# An electron at the gate

A slab doped with 0.001 extra electrons per bohr² faces a positively charged plate. The candidate is to follow one electron that starts in the slab at the Fermi level. The one-electron model treats the plate as a sheet of charge that electrons can pass through, with 8 bohr of room behind it and then a potential step. The slab lies to the right and enters only through its charge and its work function, 0.102 Ha. The potential is held fixed, so this is the fate of the first electron to leave. No barrier guards the plate.

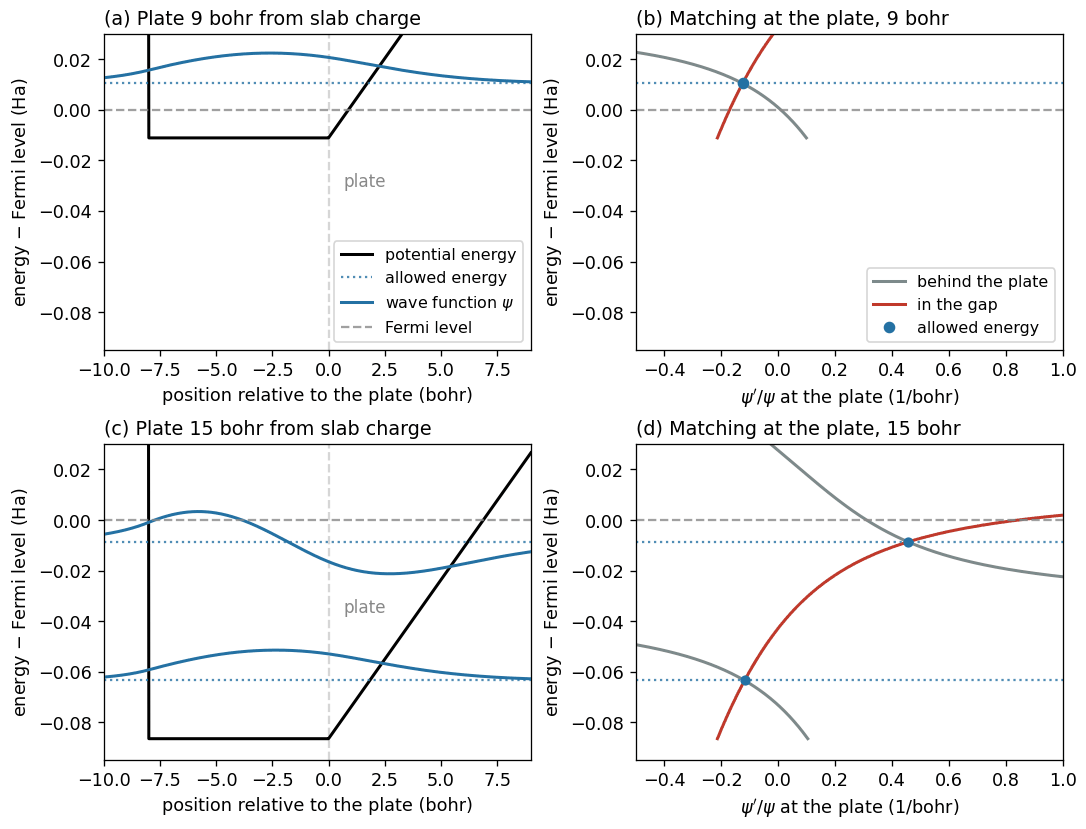

**Examiner:** Start with the plate at 9 bohr. Does our electron leave the slab?

**Student:** No. The floor of the well in (a) is below the Fermi level, but the only allowed energy drawn is above it. Confinement costs the electron more than the floor offers.

**Examiner:** How much farther away must the plate be before it can leave?

**Student:** The dot in (b) is about 0.010 Ha above the dashed line. The potential in the gap has slope $4\pi \times 0.001 = 0.0126$ Ha/bohr, so each extra bohr lowers the floor by that much. If the level moves with the floor, I need $0.010/0.0126 \approx 0.8$ bohr. The threshold is near 9.8 bohr.

**Examiner:** Why should the level move with the floor?

**Student:** In (a) and (c) the lowest level is just over 0.02 Ha above its floor. The room behind the plate and the slope in front are the same. Only the left wall has become taller as seen from the floor, which matters little to this state.

**Examiner:** Now the plate is at 15 bohr. Our electron has somewhere to go. How thick is the forbidden region it must tunnel through?

**Student:** In (c) the black ramp crosses the Fermi level near 7 bohr, and the slab charge is at 15. That makes about 8 bohr. With the plate closer, in (a), the crossing is near 1 and the slab charge at 9, so… also 8.

**Examiner:** Coincidence?

**Student:** No, the thickness is the work function divided by the slope, $0.102/0.0126 \approx 8.1$ bohr. The plate distance isn't in it. Moving the plate away gives the electron a destination without thickening the barrier, at least for this straight ramp at fixed doping.

**Examiner:** Good. Suppose it arrives in the upper of the two states in (c). Where might you find it?

**Student:** On either side of the plate. The wave has two lobes about its dotted line, and one of them peaks in the gap.

**Examiner:** Then let us try to keep the electron at home. I fill all the room behind the plate with an impenetrable wall, ending exactly at the plate. The gap stays open. Is that enough at 15 bohr?

**Student:** I'd say not. The upper state already has a lobe in the gap, and its energy is below the Fermi level. The wall removes the other lobe, and the electron settles into the one that remains.

**Examiner:** What must $\psi$ do at the face of my wall?

**Student:** Vanish.

**Examiner:** And $\psi'/\psi$ there, approached from the gap?

**Student:** It grows without limit, towards positive values. So the grey curves no longer apply, because they describe the open room. The red one still does, since the gap hasn't changed. I have to follow it in (d) to the right, past the upper dot…

**Examiner:** And what does it do before it leaves the panel?

**Student:** It crosses the dashed line, and it is still rising. The new lowest level is therefore above the Fermi level. I was wrong: the wall is enough, and our electron stays in the slab.

**Examiner:** What was wrong with keeping the lobe?

**Student:** I kept its energy too. In (c) that lobe doesn't end at the plate. It reaches back to a node about 2 bohr behind it. My wall moves the node forward to the plate, and the tighter confinement raises the energy.

**Examiner:** Would the same wall do for any plate distance?

**Student:** No. The red curve sinks with the floor as the plate recedes, by 0.0126 Ha per bohr. Eventually even the state with its node at the plate drops below the Fermi level. From then on the wall has to extend into the gap.